# Reading a mixing angle from an exchange potential

Take two electrons of the same spin in hydrogen-like 1s and 2s orbitals, unrelaxed by their mutual repulsion. Rotating these orbitals into each other by an angle $\theta$ changes neither the two-electron determinant nor its density $\rho$. The Krieger–Li–Iafrate (KLI) exchange potential changes nevertheless, so its shape can reveal $\theta$.

KLI adds one constant per orbital to the Slater potential $v_S$, weighted by that orbital's share of the local density:

$$v_x^{KLI}-v_S=c_1p_1+c_2p_2,\qquad p_i=\phi_i^2/\rho .$$

Since $p_1+p_2=1$, the whole radial shape comes from $p_1$. Far out only 2s survives, and $p_1\to\sin^2\theta$. Requiring the correction to vanish there, and scaling its maximum to 1, leaves

$$\frac{p_1(r)-\sin^2\theta}{\cos^2\theta}.$$

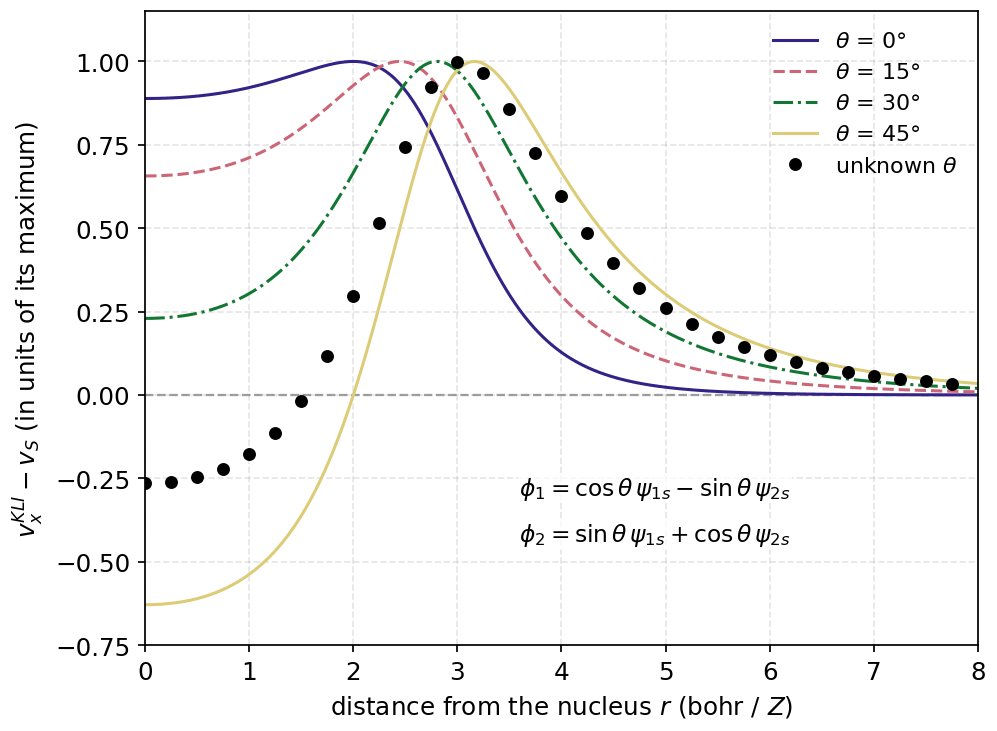

## Two landmarks, one angle

The curve passes through zero where $p_1$ equals its distant value. Inserting $\phi_1$ turns this into

$$\frac{\psi_{2s}}{\psi_{1s}}=\cot 2\theta,\qquad \frac{\psi_{2s}}{\psi_{1s}}=\frac{(1-r/2)\,e^{r/2}}{2\sqrt2},$$

with $r$ in bohr/$Z$. The yellow curve shows the rule at work: for 45° the cotangent is zero, so the crossing sits at the 2s node.

The black dots cross at about $r=1.5$. There the orbital ratio is 0.187, so $2\theta\approx79^\circ$ and $\theta\approx40^\circ$.

The peak gives a second, independent reading. It lies where $\phi_2$ has its node and $\phi_1$ holds all the density, so $\tan\theta=-\psi_{2s}/\psi_{1s}$. Read the radius of the dots' summit and insert it: the angle should agree within a few degrees.

The crossing is the sharper gauge. Misplacing it by 0.1 shifts $\theta$ by less than 1°; the same slip at the peak costs about 4°. But it exists only if $\cot2\theta$ is no larger than the orbital ratio at the nucleus, 0.354, which requires $\theta$ above about 35°. For the other three curves, the peak has to do the work.